Arrhenius curvature of parallel diffusion mechanisms

1. Conventions and premises

I write T for the absolute temperature, k for Boltzmann's constant and β = 1/(kT). A prime denotes d/dβ. The Arrhenius plot is the graph of ln D against β, with the diffusion coefficient D divided by a fixed unit before the logarithm is taken. A different unit adds a constant to ln D and changes none of its derivatives.

I define the apparent activation energy as Q_app = −(ln D)′, and by curvature I mean the second derivative (ln D)″. The plot is convex where the curvature is positive and concave where it is negative. Plotting log₁₀ D against 1/T multiplies each axis by a positive constant and keeps this sign.

I want the slope and the curvature when D is a finite sum of Arrhenius terms,

D = Σ_i D_i,   D_i = A_i exp(−βQ_i),   (1)

with every A_i positive and with both A_i and Q_i independent of temperature. First I derive this form for a model of boron in silicon, defined by seven premises.

P1. A boron atom is either substitutional, immobile and of charge −1, or bound to a silicon self-interstitial in a mobile pair. Charges are in units of the elementary charge. The label z is the charge of the whole pair: z = 0 for the neutral pair and z = +1 for the positive pair.

P2. The crystal is homogeneous, at uniform temperature and free of electric fields, and its self-interstitials are in equilibrium. I follow a labelled part of the boron, a tracer, whose gradient leaves the total doping and the Fermi level uniform.

P3. The three states of boron form an ideal dilute solution. They convert into one another fast enough, compared with the change of the tracer profile, to stay in local equilibrium.

P4. A pair makes jumps of length ℓ_z at the total rate Γ_z = ν_z exp(−βm_z), where m_z is the migration enthalpy and ν_z includes the migration entropy. The jump directions are uncorrelated, have zero mean and give isotropic spreading.

P5. The quantities ℓ_z, ν_z and m_z, and the enthalpies and entropies of pair formation defined below, are independent of temperature.

P6. The offset Δ = E_int − E_F of the Fermi level E_F below the intrinsic level E_int is held fixed as T changes. It is positive in p-type material.

P7. Pairs make up a small fraction of the boron, and I work to first order in that fraction.

2. From jumps to a sum of Arrhenius terms

After N jumps the displacement r of a pair is the sum of N jump vectors. In the mean of r² the cross terms vanish by P4, which leaves Nℓ_z². The mean number of jumps in a time t is Γ_z t, so the mean of r² is Γ_z ℓ_z² t. Isotropic diffusion in three dimensions with coefficient d_z gives 6d_z t for the same mean. Equating the two, I get

d_z = (ν_z ℓ_z²/6) exp(−βm_z).   (2)

Next I need the number of pairs. With the self-interstitials in equilibrium, the extra silicon atom of a pair is drawn at the chemical potential of the crystal, and the formation reaction is

B⁻ + Si(crystal) → pair of charge z + (z + 1) electrons.

The charge is −1 on both sides. Let h_z − Ts_z be the free energy of this reaction when E_F = E_int, with the number of pair orientations counted in the entropy s_z. Each released electron joins a reservoir of chemical potential E_F, so lowering E_F by Δ lowers the free energy by (z + 1)Δ. By P3 the law of mass action applies, and the ratio of the pair concentration C_z to the substitutional concentration C_s is

f_z = C_z/C_s = exp(s_z/k) exp(−βε_z),   ε_z = h_z − (z + 1)Δ.   (3)

For nondegenerate carriers exp(βΔ) equals p/n_int, the hole concentration divided by the intrinsic concentration. In that case f₀ is proportional to p/n_int and f₊ to its square.

By P2 there is no drift, and the tracer flux is −Σ_z d_z ∇C_z. Conversion between states conserves boron, so the total tracer concentration C = C_s + C₀ + C₊ obeys ∂C/∂t = Σ_z d_z ∇²C_z. With F = f₀ + f₊, local equilibrium gives C_z = f_z C/(1 + F), and the ratios f_z are uniform in space. Hence ∂C/∂t = D_full ∇²C, with

D_full = (f₀d₀ + f₊d₊)/(1 + F).   (4)

To first order in the f_z, as P7 prescribes, this is D = f₀d₀ + f₊d₊. Inserting (2) and (3), I find two terms of the form (1), with

A_z = (ν_z ℓ_z²/6) exp(s_z/k),   Q_z = h_z + m_z − (z + 1)Δ.   (5)

Each A_z is positive. By P5 and P6, both A_z and Q_z are constants. Sections 3 to 5 use (1) and nothing else, so they hold for any finite number of mechanisms.

3. The slope is a weighted mean

I give each mechanism a weight equal to its share of the diffusion coefficient,

w_i = D_i/D.   (6)

The weights are positive and add up to 1. For any quantity X_i attached to the mechanisms I write ⟨X⟩ = Σ_i w_i X_i.

Because A_i and Q_i are constant, D_i′ = −Q_i D_i. Summing over i gives D′ = −Σ_i Q_i D_i, and dividing by −D gives

Q_app = −D′/D = Σ_i w_i Q_i = ⟨Q⟩.   (7)

The apparent activation energy is the D-weighted mean of the individual energies. It therefore lies between the smallest of them, Q_min, and the largest, Q_max. In the boron model the weight of a pair is proportional to f_z d_z, the product of its abundance and its diffusivity.

4. The curvature is a weighted variance

The Q_i in (7) are constant, so any change of slope comes from the weights. From ln w_i = ln D_i − ln D, I get w_i′/w_i = −Q_i + ⟨Q⟩, that is,

w_i′ = −w_i (Q_i − ⟨Q⟩).   (8)

On cooling, β increases, and a mechanism loses weight if its energy is above the current mean and gains weight if it is below. Differentiating (7) with the help of (8),

Q_app′ = Σ_i Q_i w_i′ = −Σ_i w_i Q_i² + ⟨Q⟩ Σ_i w_i Q_i = −(⟨Q²⟩ − ⟨Q⟩²).

Since (ln D)″ = −Q_app′, the curvature is

(ln D)″ = ⟨Q²⟩ − ⟨Q⟩² = Σ_i w_i (Q_i − ⟨Q⟩)² ≡ σ².   (9)

The second form follows on expanding the square and using Σ_i w_i = 1. The curvature is the variance of the activation energies, taken with the same weights as the mean.

To see when it vanishes, I expand the double sum Σ_i Σ_j w_i w_j (Q_i − Q_j)². Its three parts are ⟨Q²⟩, −2⟨Q⟩² and ⟨Q²⟩, which add up to 2σ². Each unordered combination of two different mechanisms occurs twice in the double sum, so

σ² = Σ_(i<j) w_i w_j (Q_i − Q_j)².   (10)

No term of (10) is negative. If all Q_i are equal, every term is zero and the plot is a straight line. If any two differ, their term is positive at every finite β and the plot is strictly convex. Thus the Arrhenius plot of a sum (1) is never concave. It follows that a diffusion coefficient whose plot is concave on some interval cannot be represented there by (1), whatever the number of terms.

5. Consequences of the variance formula

Temperature dependence of the slope. With dβ/dT = −1/(kT²) and Q_app′ = −σ², the chain rule gives

dQ_app/dT = σ²/(kT²) ≥ 0.   (11)

The apparent activation energy cannot fall on heating. As β → ∞, every term with Q_i above Q_min vanishes relative to a term with Q_min, so Q_app → Q_min. As β → 0, the weights become proportional to the prefactors and Q_app → Σ_i A_i Q_i / Σ_i A_i.

Upper bound on the curvature. Let W = Q_max − Q_min. The product (Q_max − Q_i)(Q_i − Q_min) is nonnegative for each i, and so is its mean. Multiplying out, I find that this mean equals (Q_max − ⟨Q⟩)(⟨Q⟩ − Q_min) − σ². The two factors in this product are nonnegative and add up to W, so the product is at most W²/4. Therefore

0 ≤ σ² ≤ (Q_max − ⟨Q⟩)(⟨Q⟩ − Q_min) ≤ W²/4.   (12)

Extrapolation along a tangent. Taylor's theorem with the integral remainder, taken about a reference point β_r, reads

ln D(β) = ln D(β_r) − Q_app(β_r)(β − β_r) + ∫ (β − u) σ²(u) du,   (13)

where u runs from β_r to β. For β > β_r the integrand is nonnegative. For β < β_r both the factor β − u and the direction of integration change sign, so the integral is again nonnegative. A single Arrhenius law matched to the value and slope at β_r therefore cannot exceed D, at either higher or lower temperature.

Interpolation along a chord. I take two points β_a < β_b and join them by a straight line on the plot. Its activation energy is

Q_ch = ln[D(β_a)/D(β_b)]/(β_b − β_a),

which by (7) is the average of Q_app over the interval. I define the sag g(β) as the height of this chord above ln D. It vanishes at both ends and obeys g″ = −σ². The solution is

g(β) = ∫ G(β, u) σ²(u) du,   G(β, u) = (β_lo − β_a)(β_b − β_hi)/(β_b − β_a),   (14)

where u runs from β_a to β_b, and β_lo and β_hi are the smaller and the larger of β and u. To verify (14), I note that G vanishes at β = β_a and β = β_b, is linear in β on each side of u, and has a slope that drops by 1 at β = u.

The kernel G is nonnegative. Its integral over u is (β − β_a)(β_b − β)/2, which is at most (β_b − β_a)²/8. Combining this with (12), I obtain

0 ≤ g ≤ W² (β_b − β_a)²/32.   (15)

A single Arrhenius law drawn through two points of the curve thus cannot fall below D between them. Read in reverse, (15) says that a sag g requires a spread of activation energies W of at least √(32g)/(β_b − β_a).

6. Two mechanisms in closed form

For the two pairs I set δ = Q₊ − Q₀ and Λ = ln(A₊/A₀), and I take both to be positive. The ratio of the terms is D₊/D₀ = exp(Λ − βδ), which equals 1 at the crossover β_x = Λ/δ. The weights are

w₊ = 1/(1 + exp[δ(β − β_x)]),   w₀ = 1 − w₊.   (16)

Equation (10) now has the single term w₀w₊δ². With y = δ(β − β_x), the product w₀w₊ is exp(y)/[1 + exp(y)]², which equals 1/[4 cosh²(y/2)]. Equations (7) and (9) become

Q_app = Q₀ + w₊δ,   σ² = δ²/(4 cosh²[δ(β − β_x)/2]).   (17)

The curvature has a single maximum, at the crossover, and decreases on either side. At the maximum Q_app is midway between Q₀ and Q₊, and σ² = δ²/4 reaches the bound (12).

By (5), the offset lowers Q₊ twice as much as it lowers Q₀, and it leaves Λ unchanged. The crossover temperature is therefore

T_x = δ/(kΛ),   δ = (h₊ + m₊) − (h₀ + m₀) − Δ.   (18)

As long as δ stays positive, a larger offset moves the crossover to lower temperature and reduces the peak curvature.

The sag is greatest where g′ = 0, which means Q_app = Q_ch. By (17) the weight there is w* = (Q_ch − Q₀)/δ, and inverting (16) locates the point at

β* = β_x + (1/δ) ln[(1 − w*)/w*].   (19)

7. The roles of the fixed offset and of the small pair fraction

To see what P6 contributes, I let the D_i be arbitrary positive, twice differentiable functions of β, with local energies q_i = −(ln D_i)′. The steps leading to (7) and (8) go through with q_i in place of Q_i. Differentiating ⟨q⟩ now produces the additional sum Σ_i w_i q_i′, so that

(ln D)″ = ⟨q²⟩ − ⟨q⟩² + Σ_i w_i (ln D_i)″.   (20)

Suppose I hold the hole concentration p fixed instead of Δ. I take nondegenerate carriers and n_int proportional to T^(3/2) exp(−βE_g/2), with a constant gap parameter E_g. The factor (p/n_int)^(z+1) in D_z then contains a pure exponential in β multiplied by β^(3(z+1)/2). The exponential has no curvature, and the power gives (ln D_z)″ = −3(z + 1)/(2β²). Since w₀ + 2w₊ = 1 + w₊, equation (20) becomes

(ln D)″ = ⟨q²⟩ − ⟨q⟩² − (3/2)(1 + w₊)(kT)².   (21)

At fixed p the plot is concave wherever the variance is smaller than the last term. Constant energies in the exponents are thus insufficient for convexity, which is why (1) requires constant prefactors as well.

To see what P7 contributes, I return to fixed Δ and keep the denominator of (4), so that ln D_full = ln D − ln(1 + F). By (3), 1 + F is itself a sum of the form (1), with energies 0, ε₀ and ε₊. Applying (9) to each logarithm gives

(ln D_full)″ = σ² − σ_occ²,   0 ≤ σ_occ² ≤ f₀ε₀² + f₊ε₊².   (22)

Here σ_occ² is the variance of those three energies with the occupation weights 1/(1 + F), f₀/(1 + F) and f₊/(1 + F). The upper bound holds because a variance cannot exceed the mean square and because 1 + F > 1.

8. Numerical illustration

I use the boron model with assumed parameters, so the results are those of the model and are not measured properties of boron in silicon. For both pairs I assume a jump length of 0.25 nm and a rate prefactor of 10¹³ s⁻¹. For the neutral pair I assume h₀ = 2.6 eV, m₀ = 0.6 eV and s₀/k = 3. For the positive pair I assume h₊ = 3.2 eV, m₊ = 0.9 eV and s₊/k = 10. I hold the offset at Δ = 0.1 eV and let T run from 1100 K to 1500 K.

Equation (5) gives

A₀ = 0.0209 cm²/s,   Q₀ = 3.10 eV,
A₊ = 22.9 cm²/s,   Q₊ = 3.90 eV.

Hence δ = 0.800 eV and Λ = 7. By (18) the crossover lies at T_x = 1326 K, inside the range. There Q_app = 3.50 eV, and the curvature takes its maximum value of 0.160 eV². From (1), (16) and (17) I obtain these values:

T (K) | β (1/eV) | D (cm²/s) | w₊ | Q_app (eV) | σ² (eV²)
1100 | 10.55 | 1.62 × 10⁻¹⁶ | 0.192 | 3.253 | 0.099
1200 | 9.67 | 2.96 × 10⁻¹⁵ | 0.324 | 3.359 | 0.140
1300 | 8.93 | 3.75 × 10⁻¹⁴ | 0.465 | 3.472 | 0.159
1400 | 8.29 | 3.54 × 10⁻¹³ | 0.591 | 3.573 | 0.155
1500 | 7.74 | 2.61 × 10⁻¹² | 0.692 | 3.654 | 0.136

The neutral pair carries the larger share at the cold end and the positive pair at the hot end. The apparent activation energy rises with temperature, as (11) requires, and stays between Q₀ and Q₊.

The chord through the two ends has Q_ch = 3.44 eV, which is the energy of neither mechanism. By (19) the sag is greatest at 1274 K, where g = 0.148, below the bound of 0.158 set by (15). At that temperature the chord overestimates D by a factor of 1.16. Reading (15) in reverse, I would infer from this sag a spread of at least 0.772 eV, and the model's spread is 0.800 eV. The tangent errs in the opposite direction, as (13) requires: matched at 1100 K and extended to 1500 K, it gives 1.53 × 10⁻¹² cm²/s, too low by a factor of 1.71.

The convex curve of D sags below its chord, most deeply at β*, and stays above its tangent at 1100 K, while the terms D₀ and D₊ are straight lines that cross at β_x = 8.75 eV⁻¹. The figure is the Arrhenius plot from 1500 K on the left to 1100 K on the right, at Δ = 0.1 eV. I have divided every curve by the value D_ch on the chord, which subtracts a straight line from each logarithm and leaves the curvature unchanged.

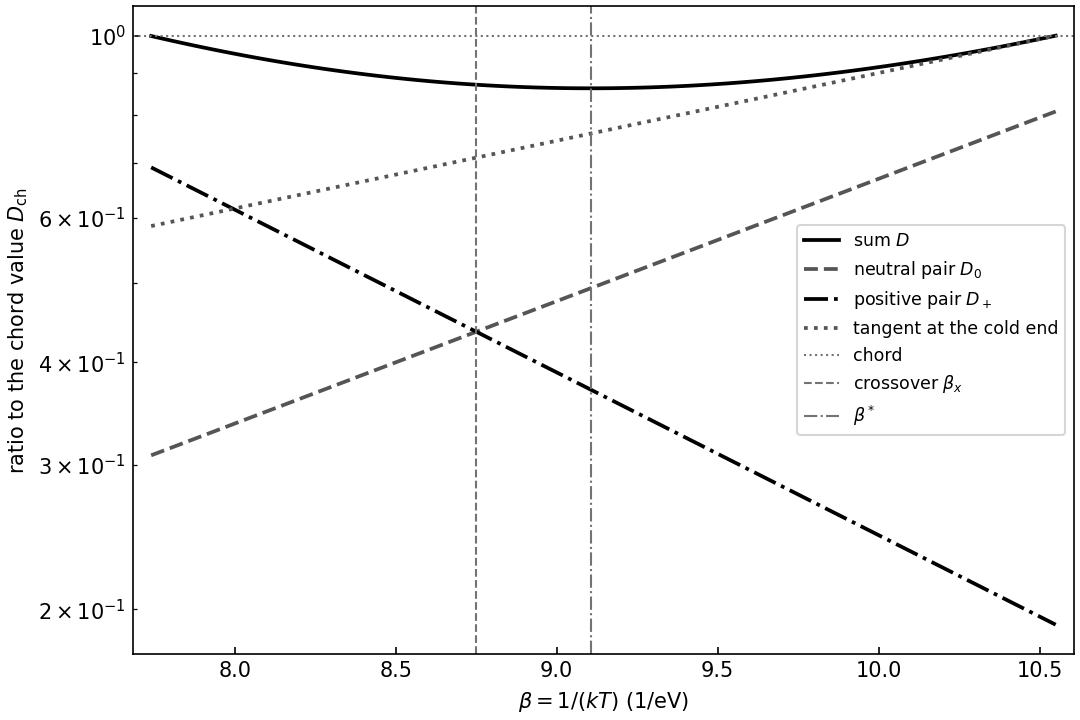

Finally I check P7 with (22). Both ε₀ and ε₊ are positive, so the pair fractions are largest at 1500 K. There F = 1.9 × 10⁻⁶, and the bound on σ_occ² is 1.7 × 10⁻⁵ eV². Since σ² has a single maximum, its smallest value in the range lies at one of the ends, and the table shows it to be 0.0991 eV², at 1100 K. The bound on σ_occ² is less than a thousandth of this value, so the model's Arrhenius plot is strictly convex over the whole range for D_full as well as for D.